# Mean-square end-point displacement of a slowing electron

An electron that enters a solid at energy $E_0$ loses energy along a crooked path. In the model below, two lengths set the mean depth and the mean-square distance of the end point: the total path length $R$ and the transport mean free path $\lambda_0$ at the initial energy. With $p=R/\lambda_0$, the results are

$$
\langle z\rangle=\frac{R}{1+p},\qquad \langle r^2\rangle=\frac{R^2}{1+p},
$$

where $z$ is the end-point coordinate along the initial direction and $r$ is the straight-line distance from the starting point to the end point.

## 1. Premises and conventions

The path length travelled is $s$, the position is $\mathbf r(s)$ with $\mathbf r(0)=0$, and the direction of motion is the unit vector $\mathbf u(s)=d\mathbf r/ds$. The $z$ axis points along $\mathbf u(0)$. Angle brackets denote an average over many electrons with the same initial energy and direction.

1. **Infinite medium.** The medium is homogeneous, isotropic and without boundaries. The electron starts inside it, and no electron escapes.
2. **Continuous slowing down.** The energy is a definite function of path length,
$$E^2(s)=E_0^2\left(1-\frac{s}{R}\right),\qquad 0\le s\le R .$$
Differentiation gives $dE/ds=-E_0^2/(2RE)$, a stopping power inversely proportional to energy. The end point is $s=R$, where $E=0$.
3. **Independent deflections.** Direction changes occur in separate collisions. In a short path $ds$ at energy $E$, the collision probability is $ds/\lambda_{\rm el}(E)$, independent of earlier collisions. The scattering angle $\theta$ has a distribution that depends on $E$, and the azimuth $\varphi$ around the incoming direction is uniform.
4. **Transport mean free path.** With $\mu=\cos\theta$ and an overbar for the average over the scattering angle in one collision,
$$\frac{1}{\lambda_{\rm tr}(E)}=\frac{1-\overline{\mu}}{\lambda_{\rm el}(E)},\qquad \lambda_{\rm tr}(E)=\lambda_0\left(\frac{E}{E_0}\right)^2 .$$

Premises 2 and 4 combine into a transport mean free path that falls linearly along the path:

$$
\lambda_{\rm tr}(s)=\lambda_0\left(1-\frac{s}{R}\right)=\frac{R-s}{p}. \tag{1}
$$

The remaining path length $R-s$ therefore contains $p$ local transport mean free paths at every stage of slowing down.

## 2. How one collision changes the mean direction

Let $\mathbf u$ be the direction before a collision, and let $\mathbf e_1,\mathbf e_2$ be two unit vectors perpendicular to $\mathbf u$ and to each other. The direction afterwards is

$$
\mathbf u'=\mu\,\mathbf u+\sqrt{1-\mu^2}\,\left(\mathbf e_1\cos\varphi+\mathbf e_2\sin\varphi\right). \tag{2}
$$

The averages of $\cos\varphi$ and $\sin\varphi$ over a full turn are zero. The perpendicular part drops out, and the mean new direction is $\overline\mu\,\mathbf u$. The mean change in one collision is $-(1-\overline\mu)\mathbf u$.

Now fix the electron's history up to path length $s_1$, and let $\mathbf m(s)$ be the mean of $\mathbf u(s)$ over all continuations, with $s\ge s_1$. A collision occurs in $ds$ with probability $ds/\lambda_{\rm el}$, so

$$
\frac{d\mathbf m}{ds}=-\frac{1-\overline\mu}{\lambda_{\rm el}}\,\mathbf m=-\frac{\mathbf m}{\lambda_{\rm tr}(s)},\qquad \mathbf m(s_1)=\mathbf u(s_1). \tag{3}
$$

The solution at $s_2$, with $s_1\le s_2<R$, contains the integral

$$
\int_{s_1}^{s_2}\frac{ds}{\lambda_{\rm tr}(s)}
=p\int_{s_1}^{s_2}\frac{ds}{R-s}
=p\ln\frac{R-s_1}{R-s_2}.
$$

Exponentiating its negative gives

$$
\mathbf m(s_2)=\left(\frac{R-s_2}{R-s_1}\right)^{p}\mathbf u(s_1). \tag{4}
$$

Two consequences follow. Setting $s_1=0$ gives the mean direction at path length $s$:

$$
\langle\mathbf u(s)\rangle=\left(1-\frac sR\right)^p\mathbf u(0)=\left(\frac{E}{E_0}\right)^{2p}\mathbf u(0). \tag{5}
$$

Taking the scalar product of (4) with $\mathbf u(s_1)$, which has unit length, and averaging over the histories up to $s_1$ gives the direction correlation:

$$
\langle\mathbf u(s_1)\cdot\mathbf u(s_2)\rangle=\left(\frac{R-s_2}{R-s_1}\right)^{p},\qquad s_1\le s_2. \tag{6}
$$

## 3. Mean depth

The end point is $\mathbf r(R)=\int_0^R\mathbf u(s)\,ds$. At $s=R$ the transport mean free path vanishes, so the integral is first taken to $R-\varepsilon$. The omitted piece of path has length $\varepsilon$ and can displace the electron by at most $\varepsilon$. Letting $\varepsilon\to0$ therefore gives the end point. Since $\mathbf u$ has unit length, averaging and integration may be interchanged.

Equation (5) shows that the mean end point lies on the $z$ axis. With $x=1-s/R$ and $ds=-R\,dx$,

$$
\langle z\rangle=\int_0^R\left(1-\frac sR\right)^p ds
=R\int_0^1x^p\,dx=\frac{R}{1+p}. \tag{7}
$$

The same calculation can start at any intermediate point $s_1$. By (4), the mean displacement still to come points along $\mathbf u(s_1)$ and has length

$$
\int_{s_1}^{R}\left(\frac{R-s_2}{R-s_1}\right)^pds_2=\frac{R-s_1}{1+p}. \tag{8}
$$

To verify the integral, substitute $y=(R-s_2)/(R-s_1)$. The limits become 1 and 0, $ds_2=-(R-s_1)\,dy$, and the integral of $y^p$ from 0 to 1 is $1/(1+p)$.

## 4. Mean-square distance

The squared distance is a double integral over pairs of path points:

$$
r^2=\mathbf r(R)\cdot\mathbf r(R)=\int_0^R ds_1\int_0^R ds_2\;\mathbf u(s_1)\cdot\mathbf u(s_2).
$$

The integrand is symmetric under exchange of $s_1$ and $s_2$. The square region of integration can be replaced by twice the triangle $s_2\ge s_1$. After averaging with (6),

$$
\langle r^2\rangle=2\int_0^Rds_1\int_{s_1}^{R}ds_2\left(\frac{R-s_2}{R-s_1}\right)^p .
$$

The inner integral is (8). Hence

$$
\langle r^2\rangle=\frac{2}{1+p}\int_0^R(R-s_1)\,ds_1
=\frac{2}{1+p}\,\frac{R^2}{2}
=\frac{R^2}{1+p}. \tag{9}
$$

This is the stated result. For $p\to0$ the deflections vanish, and (7) and (9) reduce to $\langle z\rangle=R$ and $\langle r^2\rangle=R^2$, as required for a straight path.

## 5. A second route through moment equations

The result can be checked without the double integral. Define

$$
A(s)=\langle \mathbf r\cdot\mathbf r\rangle,\qquad B(s)=\langle\mathbf r\cdot\mathbf u\rangle,\qquad A(0)=B(0)=0 .
$$

Since $d\mathbf r/ds=\mathbf u$, the first moment equation is $dA/ds=2B$. Two processes change $B$. Free flight changes $\mathbf r$ and contributes $\mathbf u\cdot\mathbf u=1$ per unit path. Collisions leave $\mathbf r$ unchanged and reduce the mean direction at the rate $1/\lambda_{\rm tr}$. Thus

$$
\frac{dB}{ds}=1-\frac{B}{\lambda_{\rm tr}(s)} .
$$

In the variable $x=1-s/R$ this reads $-dB/dx=R-pB/x$, with $B=0$ at $x=1$. For $p\ne1$ the solution is

$$
B=\frac{R\,(x-x^p)}{p-1}. \tag{10}
$$

Substitution confirms it: both sides of the equation equal $R\,(p\,x^{p-1}-1)/(p-1)$. Integrating $dA/ds=2B$ over the full path gives

$$
A(R)=2R\int_0^1B\,dx
=\frac{2R^2}{p-1}\left(\frac12-\frac1{p+1}\right)
=\frac{2R^2}{p-1}\,\frac{p-1}{2(p+1)}
=\frac{R^2}{1+p}.
$$

The factor $p-1$ cancels, and the value at $p=1$ follows by continuity. Both routes agree.

## 6. What the result says about spread

**Spread about the mean end point.** The vector $\mathbf r(R)$ has mean length $\langle z\rangle$ along the initial direction. The mean-square distance from that mean end point is

$$
\sigma^2=\langle r^2\rangle-\langle z\rangle^2
=\frac{R^2}{1+p}-\frac{R^2}{(1+p)^2}
=\frac{p\,R^2}{(1+p)^2}. \tag{11}
$$

**Comparison with local diffusion.** If $\lambda_{\rm tr}$ were frozen at its value at $s_1$ and the remaining path were infinitely long, the inner integral in (9) would be $\int_0^\infty e^{-t/\lambda_{\rm tr}}dt=\lambda_{\rm tr}(s_1)$. The mean-square distance would then be

$$
\langle r^2\rangle_{\rm diff}=2\int_0^R\lambda_{\rm tr}(s)\,ds=\lambda_0R .
$$

Since $R=p\lambda_0$, equation (9) can be written as

$$
\langle r^2\rangle=\lambda_0R\,\frac{p}{1+p}. \tag{12}
$$

The local-diffusion estimate is therefore too large by the factor $1+1/p$, which approaches 1 as $p$ grows.

The local-diffusion estimate $\sqrt{\lambda_0R}$ lies above the full root-mean-square distance at every $p$, and the two curves merge when $p$ is large. For $p<1$ the estimate even exceeds the path length $R$, by which all lengths in the plot are divided. The mean depth, also plotted, falls away faster than the root-mean-square distance as $p$ grows.

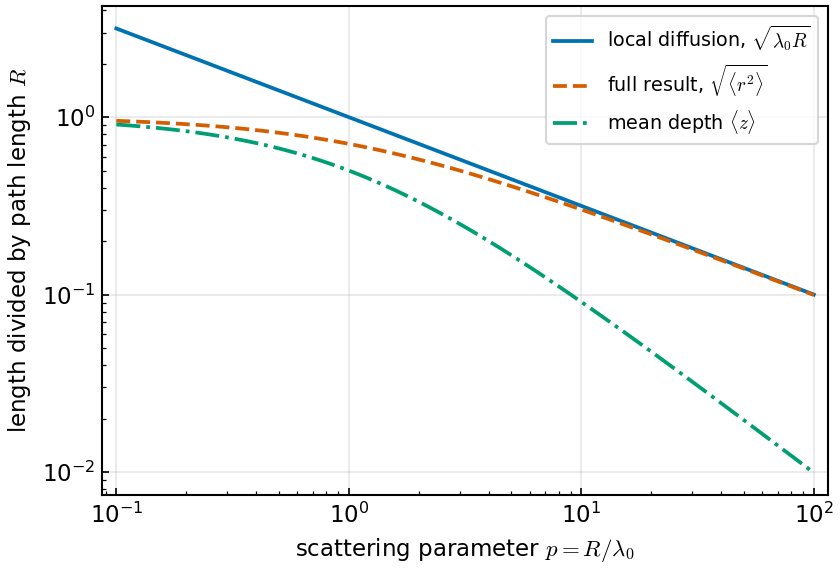

## 7. Dividing the distance into depth and lateral parts

Equation (9) does not tell how much of $\langle r^2\rangle$ is lateral. That division needs the mean of $u_z^2$. Squaring the $z$ component of (2) and averaging over $\varphi$ uses three facts: the cross terms vanish, $\cos^2\varphi$ and $\sin^2\varphi$ average to $1/2$, and $e_{1z}^2+e_{2z}^2=1-u_z^2$. The mean change of $u_z^2$ in a collision with given $\mu$ is

$$
\mu^2u_z^2+\frac{(1-\mu^2)(1-u_z^2)}2-u_z^2
=-\frac32(1-\mu^2)\left(u_z^2-\frac13\right). \tag{13}
$$

The deviation $\langle u_z^2\rangle-1/3$ thus decays with a second mean free path $\lambda_2$, defined by

$$
\frac1{\lambda_2}=\frac{3}{2}\,\frac{\overline{1-\mu^2}}{\lambda_{\rm el}},\qquad
\kappa=\frac{\lambda_{\rm tr}}{\lambda_2}
=\frac32\,\frac{\overline{(1-\mu)(1+\mu)}}{\overline{1-\mu}} .
$$

Because $1+\mu\le2$, the ratio obeys $\kappa\le3$. It tends to 3 when all deflections become small, since $1+\mu$ then tends to 2.

An additional premise for this section is that $\kappa$ does not depend on energy. The decay rate is then $\kappa/\lambda_{\rm tr}$. The initial deviation is $1-1/3=2/3$, so the steps that led to (5) give

$$
\langle u_z^2(s)\rangle=\frac13+\frac23\,x^{\kappa p},\qquad x=1-\frac sR .
$$

For the lateral coordinates, write $\mathbf u_\perp$ for the part of $\mathbf u$ perpendicular to $z$ and $\rho$ for the end point's distance from the $z$ axis. Then $\langle u_\perp^2\rangle=1-\langle u_z^2\rangle=\tfrac23(1-x^{\kappa p})$. By (8), the mean future lateral displacement from $s_1$ is $\mathbf u_\perp(s_1)(R-s_1)/(1+p)$. The triangle argument of Section 4, applied to the lateral components, gives

$$
\langle\rho^2\rangle=\frac{2R^2}{1+p}\int_0^1x\,\frac23\left(1-x^{\kappa p}\right)dx
=\frac{4R^2}{3(1+p)}\left(\frac12-\frac1{2+\kappa p}\right).
$$

Combining the fractions yields

$$
\langle\rho^2\rangle=\frac{R^2}{1+p}\;\frac{2\kappa p}{3(2+\kappa p)}. \tag{14}
$$

The last fraction is the lateral share of $\langle r^2\rangle$. It increases with $\kappa p$ from 0 towards $2/3$, the share of two directions out of three. For a given $p$, the value at $\kappa=3$ is an upper bound on $\langle\rho^2\rangle$ under these premises.

## 8. Numerical illustration: 30 keV electrons in a model of gold

Take electrons of initial energy 30 keV starting inside an infinite model metal that stands in for gold. Its path length $R=$ 1600 nm and initial transport mean free path $\lambda_0=$ 250 nm are assumed parameters. The ratio $\kappa=$ 3 is also assumed, at its small-deflection limit. The results belong to this model and are not measured properties of gold.

**Step 1: the scattering parameter.**

$p=R/\lambda_0=$ 6.40.

**Step 2: loss of the initial direction.** Equation (5) puts the mean direction cosine at $1/e$ when $(1-s/R)^p=e^{-1}$. This occurs at the path length $s=R(1-e^{-1/p})=$ 231 nm, where the energy is $E_0e^{-1/(2p)}=$ 27.7 keV.

**Step 3: end-point distances.** Equations (7), (9), (11) and (14) give:

| Quantity | Formula | Value (nm) |
|---|---|---|
| Mean depth | $R/(1+p)$ | 216 |
| Root-mean-square distance from start | $R/\sqrt{1+p}$ | 588 |
| Root-mean-square distance from mean end point | $R\sqrt p/(1+p)$ | 547 |
| Root-mean-square lateral distance | square root of (14) | 457 |

**Step 4: interpretation.** The root-mean-square distance is $\sqrt{1+p}=$ 2.72 times the mean depth. The root-mean-square lateral distance also exceeds the mean depth. In this model, the stopping points form a cloud whose lateral extent is larger than the average forward penetration.

**Step 5: comparison with diffusion.** The local-diffusion estimate $\sqrt{\lambda_0R}$ is 632 nm. Its square exceeds $\langle r^2\rangle$ by the factor $1+1/p=$ 1.16, in agreement with (12).

The central result for this model is a root-mean-square end-point distance of 588 nm, reached after a path of 1600 nm.